# How tall and how wide is a Kondo resonance?

A localized level in a thin oxide on a metal electrode exchanges electrons with the metal. Coulomb repulsion can make its resonance at the Fermi energy very narrow, yet the spectral height there depends on two quantities alone: the coupling and the occupancy.

## Premises and scales

The level has $N$ equivalent channels, energy $e$, repulsion $U$ per electron pair and total occupancy $n_f$. Energies $\omega$ and $e$ are measured from the Fermi energy, with occupied states at $\omega<0$. The metal band is wide and flat, with density of states $\rho$ per channel. Hybridization $V$ gives the half width $D=\pi V^2\rho$. The temperature is zero.

The band edges set no scale, so $D\,A_f(\omega)$ per channel is a function of $\omega/D$, $e/D$, $U/D$ and $N$. At $\omega=0$ these variables combine into one, $x=\pi n_f/N$.

To see this, write

$$G^{-1}(\omega)=\omega-e-\Sigma(\omega)+iD .$$

For a Fermi liquid connected continuously to $U=0$, $\mathrm{Im}\,\Sigma(0)=0$, and Luttinger's theorem gives $\mathrm{Im}\int_{-\infty}^0 G\,\partial_\omega\Sigma\,d\omega=0$. Hence

$$\frac{n_f}{N}=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^0 G\,d\omega=-\frac1\pi\Big[\arg G^{-1}\Big]_{-\infty}^{0}.$$

The phase starts at $\pi$ and ends at $\pi-x$. With $\tilde e=e+\Sigma(0)$ this means $\tilde e=D\cot x$, and

$$A_f(0)=\frac1\pi\frac{D}{\tilde e^2+D^2}=\frac{\sin^2(\pi n_f/N)}{\pi D}.$$

$U$ acts on this height through $n_f$ alone.

Expanding $\Sigma$ to first order in $\omega$, with $Z=[1-\partial_\omega\mathrm{Re}\,\Sigma(0)]^{-1}$, gives a Lorentzian of weight $Z$, half width at half maximum $W=ZD$ and centre $W\cot x$. Its occupied weight is $Zn_f/N$.

## Filling and degeneracy

| Regime | $\pi D\,A_f(0)$ | Centre$/W$ |
|---|---|---|
| $x\ll1$ (low filling, or $N\gg n_f$) | $x^2(1-x^2/3)$ | $1/x-x/3$ |
| $n_f/N=1/2+\eta$, small $\eta$ | $1-\pi^2\eta^2$ | $-\pi\eta$ |

Replacing $x$ by $\pi-x$ keeps the height and reverses the centre, which covers the nearly full level. The crossovers lie at $n_f/N=1/4$ and $3/4$: there the height is half its maximum and the centre is one half width from the Fermi energy.

## Repulsion and coupling

**Small $U$.** Let $n_0$ be the occupancy at $U=0$. To first order $\Sigma=U(N-1)n_0/N$, a constant, so $Z$ stays 1. At fixed $e$,

$$n_f\simeq n_0-\frac{(N-1)\,n_0\,U}{\pi D}\sin^2\frac{\pi n_0}{N}.$$

**Large $U$, two channels.** Let $-e$ and $e+U$ both be much larger than $D$. A singlet of one level electron and one band electron at the Fermi energy couples with amplitude $V\sqrt2$ to the empty level (cost $-e$) and to the doubly filled level (cost $e+U$). The triplet does not. The second-order splitting is

$$J=V^2\left(\frac{2}{-e}+\frac{2}{e+U}\right).$$

The lowest-order scaling equation $dj/d\ln\Lambda=-\rho j^2$ starts from $j=J$ at a cutoff $E_0$ and diverges at

$$kT_K=E_0\,e^{-1/(\rho J)}=E_0\exp\frac{\pi e(e+U)}{2DU}.$$

Here $T_K$ is defined by $kT_K=W$, with factors of order one absorbed in $E_0$.

The exponent equals $(\pi e/2D)(1+e/U)$. At fixed $e$ it tends to $\pi e/2D$ for large $U$, with correction $\pi e^2/(2DU)$. At the symmetric point $e=-U/2$ it is $-\pi U/8D$. Extrapolated, it reaches $-1$ at $U=8D/\pi$, which marks the crossover scale between the two regimes.

## Instrument resolution

Take $n_f/N=1/2$ and a Gaussian resolution of standard deviation $s$, and assume that the Lorentzian holds across the resolution window. Photoemission sees $\omega<0$. Relative to the sharp-resolution value $A_f(0)/2$, the signal at the Fermi energy is

$$R=\sqrt\pi\,w\,e^{w^2}\mathrm{erfc}(w),\qquad w=\frac{W}{s\sqrt2}.$$

- Narrow resonance, $w\ll1$: $R\simeq\sqrt\pi\,w\,(1-2w/\sqrt\pi)$.
- Broad resonance, $w\gg1$: $R\simeq1-1/(2w^2)$.
- Crossover, $R=1/2$: $w=$ 0.433.

## Numbers for a model oxide level

Consider a spin doublet, which has two channels, with assumed $D=$ 100 meV, $U=$ 1.6 eV, $E_0=$ 0.4 eV and $e=-U/2$. Particle-hole symmetry fixes $n_f=1$. The resolution is 5 meV full width at half maximum.

| Quantity | Value |
|---|---|
| $A_f(0)$ per channel | 3.18 eV$^{-1}$ |
| $W$ | 0.747 meV |
| $T_K$ | 8.67 K |
| $Z$ | 0.00747 |
| $w$ | 0.249 |
| $R$ | 0.340 |
| $R$ from the narrow-resonance formula | 0.317 |
| $W$ at the resolution crossover | 1.30 meV |
| $U$ at that crossover, same $D$ and $E_0$ | 1.46 eV |

The model resonance lies on the resolution-limited side, so its measured height understates $A_f(0)$.

$A_f(\omega)$ per channel, before instrumental broadening, is plotted in its Lorentzian form for three repulsions at $e=-U/2$, with $D=$ 100 meV and $E_0=$ 0.4 eV held fixed. The resonance narrows strongly as $U$ grows, while its height at the Fermi energy stays the same.

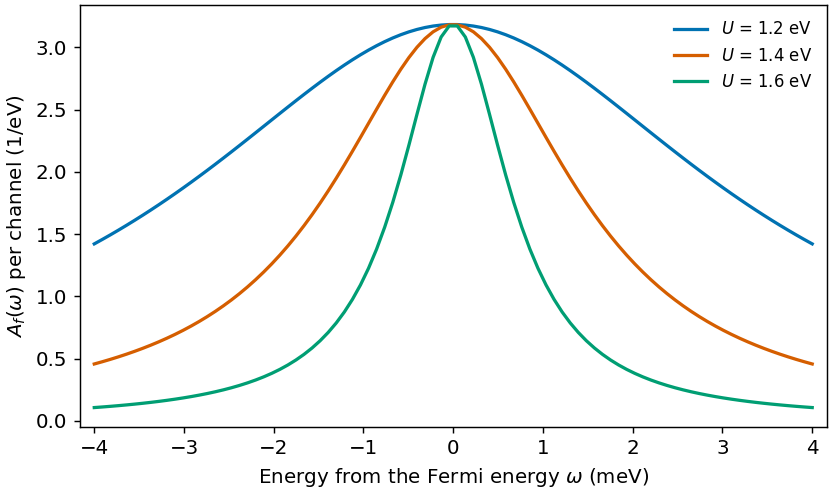

Raising $D$ by one tenth at fixed $U$ and $E_0$ multiplies $W$ by 1.77, and $A_f(0)$ by 0.909. Width therefore responds exponentially to the coupling, and height responds as $1/D$.